# Composition of the binary critical nucleus

**Student:** A Cu-Ni crystal appears in its undercooled melt. Its interfacial free energy $\gamma$ varies with composition, so I expect $d\gamma/dx$ to help select the composition of the critical nucleus.

**Lecturer:** It drops out, and we can prove it. Let A be Cu, B be Ni, and $x$ the atomic fraction of Ni in the core of the nucleus. The premises are:

1. Temperature $T$ and melt pressure $P$ are fixed. The melt is so large that its chemical potentials $\mu_i^L$ stay constant.
2. The nucleus is a sphere of radius $r$ with isotropic $\gamma$. Its core holds $n_A$ and $n_B$ atoms, which can vary independently.
3. The core is incompressible, under hydrostatic pressure, with constant atomic volumes $v_A$ and $v_B$. Hence $V=n_Av_A+n_Bv_B=\tfrac43\pi r^3$.
4. The interface has area $A=4\pi r^2$ and carries excess atom numbers $n_A^s$ and $n_B^s$, which may have either sign. Its excess free energy $\Phi(A,n_A^s,n_B^s)$ doubles when all three arguments double, and has no separate dependence on curvature. Area grows by adding atoms, not by stretching.

Write $\mu_i^S(x)$ for the chemical potentials of the bulk crystal at the melt pressure $P$, and define the driving forces
$$\Delta\mu_i=\mu_i^L-\mu_i^S(x).$$

## The work of formation

**Student:** The core need not be at pressure $P$. Why may you use $\mu_i^S$ at $P$?

**Lecturer:** Let the core pressure be $P_c$. By premise 3, $\mu_i^S(P_c)=\mu_i^S(P)+v_i(P_c-P)$. The core's Helmholtz energy $F$ therefore obeys
$$F+PV=\sum_i n_i\mu_i^S(P_c)-P_cV+PV=\sum_i n_i\mu_i^S(P).$$
The unknown $P_c$ has cancelled. The nucleus takes $n_i+n_i^s$ atoms of species $i$ from the melt, so the reversible work is
$$W=\sum_i n_i(\mu_i^S-\mu_i^L)+\Phi-\sum_i n_i^s\mu_i^L .$$

**Student:** Where is $\gamma$?

**Lecturer:** Inside $\Phi$. Define $\gamma=\partial\Phi/\partial A$ and $\mu_i^s=\partial\Phi/\partial n_i^s$. Premise 4 makes $\Phi$ homogeneous of degree one, so Euler's theorem gives
$$\Phi=\gamma A+\sum_i\mu_i^s n_i^s .$$
Differentiate this and subtract $d\Phi=\gamma\,dA+\sum_i\mu_i^s\,dn_i^s$. What remains is the Gibbs adsorption equation at fixed temperature:
$$A\,d\gamma+\sum_i n_i^s\,d\mu_i^s=0 .$$

## The stationary point

**Student:** Then differentiate $W$, and please keep the $d\gamma$ term.

**Lecturer:** With every term kept,
$$\begin{aligned}dW={}&\sum_i(\mu_i^S-\mu_i^L)\,dn_i+\sum_i n_i\,d\mu_i^S+\gamma\,dA\\&+\Big[A\,d\gamma+\sum_i n_i^s\,d\mu_i^s\Big]+\sum_i(\mu_i^s-\mu_i^L)\,dn_i^s .\end{aligned}$$
The second sum vanishes by the Gibbs-Duhem equation of the core at fixed $T$ and $P$. The bracket vanishes by the adsorption equation. Your $d\gamma$ is there, and the change in the layer's chemical potentials cancels it.

For the area, $dV=4\pi r^2dr$ and $dA=8\pi r\,dr$ give
$$dA=\frac{2}{r}\,dV=\frac{2}{r}\,(v_A\,dn_A+v_B\,dn_B).$$
The four atom numbers are independent, so each coefficient must vanish at the critical nucleus:
$$\mu_i^s=\mu_i^L,\qquad \Delta\mu_i=\frac{2\gamma v_i}{r}.$$
Marking critical values with a star,
$$\boxed{\frac{\Delta\mu_A(x^*)}{v_A}=\frac{\Delta\mu_B(x^*)}{v_B}=\frac{2\gamma(x^*)}{r^*}}$$
Here $\gamma(x^*)$ is the interfacial free energy of the critical nucleus, labelled by its core composition. The first equality contains no $\gamma$ and fixes $x^*$. The second then fixes $r^*$.

**Student:** I could have written $W=-\sum_i n_i\Delta\mu_i+\gamma(x)A$ and differentiated that. I would get a different answer.

**Lecturer:** You would. Let $n=n_A+n_B$ and $v=(1-x)v_A+xv_B$. Then $\partial x/\partial n_A=-x/n$, $\partial x/\partial n_B=(1-x)/n$ and $A/n=3v/r$. With $\gamma'=d\gamma/dx$, your conditions read
$$\Delta\mu_A=\frac{2\gamma v_A-3vx\gamma'}{r},\qquad \Delta\mu_B=\frac{2\gamma v_B+3v(1-x)\gamma'}{r}.$$
Multiply the second by $v_A$, the first by $v_B$, and subtract:
$$v_A\Delta\mu_B-v_B\Delta\mu_A=\frac{3v^2\gamma'}{r}.$$
The right side should be zero. Your starting expression has no layer atoms, $n_i^s=0$, yet lets $\gamma$ vary. The adsorption equation then demands $A\,d\gamma=0$, so the two assumptions contradict each other unless $\gamma'=0$.

## The barrier

**Student:** Does the usual barrier formula survive with two species?

**Lecturer:** Yes, with averages over the core composition. Let $\Delta\mu=(1-x)\Delta\mu_A+x\Delta\mu_B$. Averaging $\Delta\mu_i=2\gamma v_i/r$ with the same weights gives
$$r^*=\frac{2\gamma v}{\Delta\mu}.$$
At the critical nucleus $\mu_i^s=\mu_i^L$, so $\Phi-\sum_i n_i^s\mu_i^L=\gamma A$. Therefore
$$W^*=4\pi r^{*2}\gamma-\frac{2\gamma}{r^*}\sum_i n_iv_i=4\pi r^{*2}\gamma-\frac{2\gamma}{r^*}\,\frac{4\pi r^{*3}}{3}=\frac{4\pi r^{*2}\gamma}{3}.$$
Inserting $r^*$,
$$\boxed{W^*=\frac{16\pi\gamma^3v^2}{3\,\Delta\mu^2}}$$
with $\gamma$, $v$ and $\Delta\mu$ all taken at $x^*$.

## Is it a saddle?

**Student:** You have shown that the point is stationary. It might be a maximum in both directions.

**Lecturer:** Add one premise: at fixed area the layer is stable against exchange of atoms with the melt, meaning that $\Phi$ is strictly convex in $n_A^s$ and $n_B^s$. For each core we can then minimise $W$ over the layer, which sets $\mu_i^s=\mu_i^L$. These potentials are constant, so by the adsorption equation $\gamma$ is constant over all such relaxed states. Hence
$$W(r,x)=4\pi r^2\gamma-\frac{4\pi r^3}{3}\,g(x),\qquad g=\frac{\Delta\mu}{v}.$$
Gibbs-Duhem gives $d\Delta\mu/dx=\Delta\mu_B-\Delta\mu_A$, and the quotient rule then gives
$$g'(x)=\frac{v_A\Delta\mu_B-v_B\Delta\mu_A}{v^2}.$$
So $g'(x^*)=0$ is our composition condition again. At that point $\partial^2W/\partial r\,\partial x=-4\pi r^2g'=0$, and $g=2\gamma/r^*$ gives
$$\frac{\partial^2W}{\partial r^2}=8\pi\gamma-8\pi r^*g=-8\pi\gamma<0 .$$

For the other direction, differentiate $g'$ once more at $g'=0$ and use $(1-x)\,d\mu_A^S/dx=-x\,d\mu_B^S/dx$:
$$g''(x^*)=-\frac{1}{(1-x)\,v}\,\frac{d\mu_B^S}{dx}.$$
If the solid solution is stable, $d\mu_B^S/dx>0$, so $g''<0$ and $\partial^2W/\partial x^2=-Vg''>0$. The work has a maximum along $r$ and a minimum along $x$: a saddle.

**Student:** So the nucleus does not maximise $\Delta\mu$ per atom?

**Lecturer:** It maximises $\Delta\mu/v$, the driving force per volume. The two prescriptions agree when $v_A=v_B$.

## A Cu-Ni model crystal

**Student:** Put numbers in.

**Lecturer:** Take a melt with Ni fraction $x_L=$ 0.5 at $T=$ 1300 K. We treat a model Cu-Ni system in which both phases are ideal solutions and both elements have the same constant entropy of fusion $s\,k_B$ per atom. All material parameters are assumed:

| Assumed parameter | Cu (A) | Ni (B) |
|---|---|---|
| melting temperature $T_i$ (K) | 1360 | 1730 |
| fusion entropy $s$ (in $k_B$ per atom) | 1.2 | 1.2 |
| atomic volume $v_i$ (Å$^3$) | 12.5 | 11.5 |
| $\gamma$ at the pure end (J/m$^2$) | 0.20 | 0.28 |

We also assume that $\gamma(x)$ is linear between its ends. For a pure element, $\mu^L-\mu^S$ is zero at $T_i$ and has slope $-s\,k_B$ in temperature, so it equals $s\,k_B(T_i-T)$. Adding the ideal mixing terms,
$$\frac{\Delta\mu_A}{k_BT}=s\Big(\frac{T_A}{T}-1\Big)+\ln\frac{1-x_L}{1-x},\qquad \frac{\Delta\mu_B}{k_BT}=s\Big(\frac{T_B}{T}-1\Big)+\ln\frac{x_L}{x}.$$

**Student:** Could $\Delta\mu_A/v_A=\Delta\mu_B/v_B$ have several roots?

**Lecturer:** No. As $x$ goes from 0 to 1, the left side rises without bound and the right side falls steadily from $+\infty$, starting above the left side and ending below it. They cross once, at
$$x^*=\text{0.589}.$$
The nucleus is richer in Ni than the melt. The remaining values follow in order:

- The driving forces are $\Delta\mu_A=$ 28.3 meV and $\Delta\mu_B=$ 26.0 meV per atom.
- The averages are $\Delta\mu=$ 27.0 meV and $v=$ 11.9 Å$^3$ per atom.
- The interfacial free energy is $\gamma(x^*)=$ 0.247 J/m$^2$.
- The critical radius is $r^*=$ 1.36 nm, and the core holds 891 atoms.
- The barrier is $W^*=$ 12.0 eV, or 107 $k_BT$.

**Student:** And my version, with the stray $\gamma'$?

**Lecturer:** Substitute $r=2\gamma v/\Delta\mu$ into its composition condition:
$$v_A\Delta\mu_B-v_B\Delta\mu_A=\frac{3\gamma'}{2\gamma}\,v\,\Delta\mu .$$
In this model its root is $x=$ 0.561, which is poorer in Ni than $x^*$. Since $\gamma$ rises with $x$ here, the uncancelled term pulls the composition toward the end with lower $\gamma$. With the layer atoms counted, that pull is gone: the composition follows from the bulk driving forces and atomic volumes, while $\gamma(x^*)$ sets the radius and the barrier.

The driving forces per volume of Cu and Ni, $\Delta\mu_A/v_A$ and $\Delta\mu_B/v_B$, are compared with that of the whole core, $g=\Delta\mu/v$, as the core composition $x$ varies at fixed $T=$ 1300 K and $x_L=$ 0.5. The Cu and Ni curves cross once, at $x^*=$ 0.589, and $g$ has its maximum at the same point. None of the three curves contains $\gamma$.

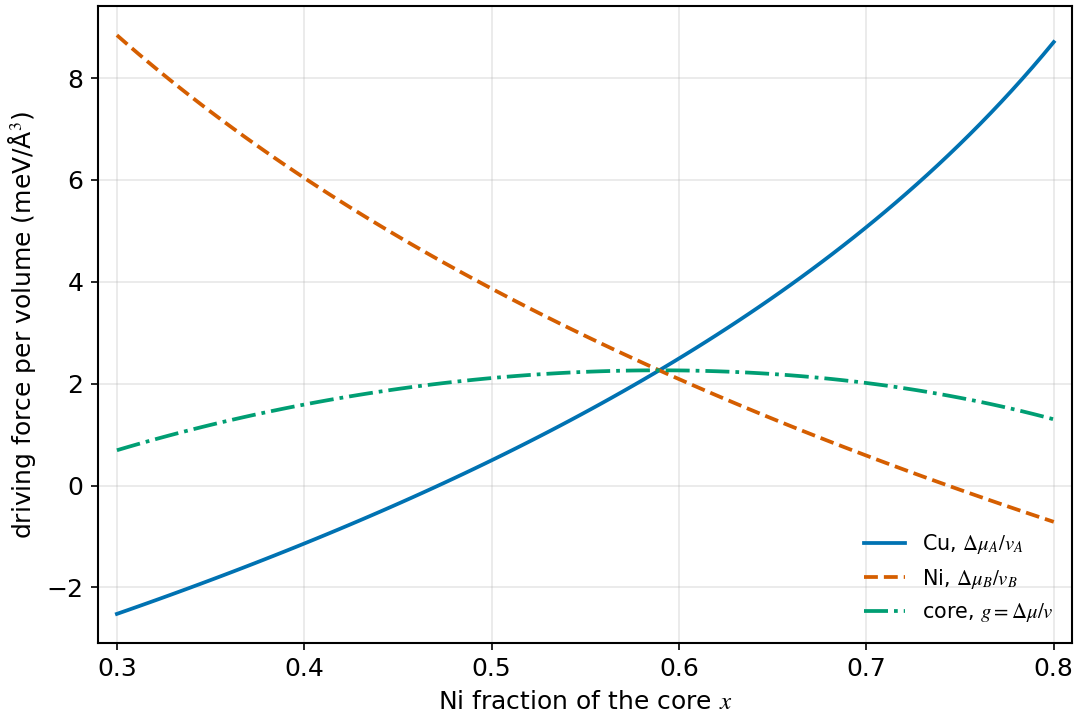

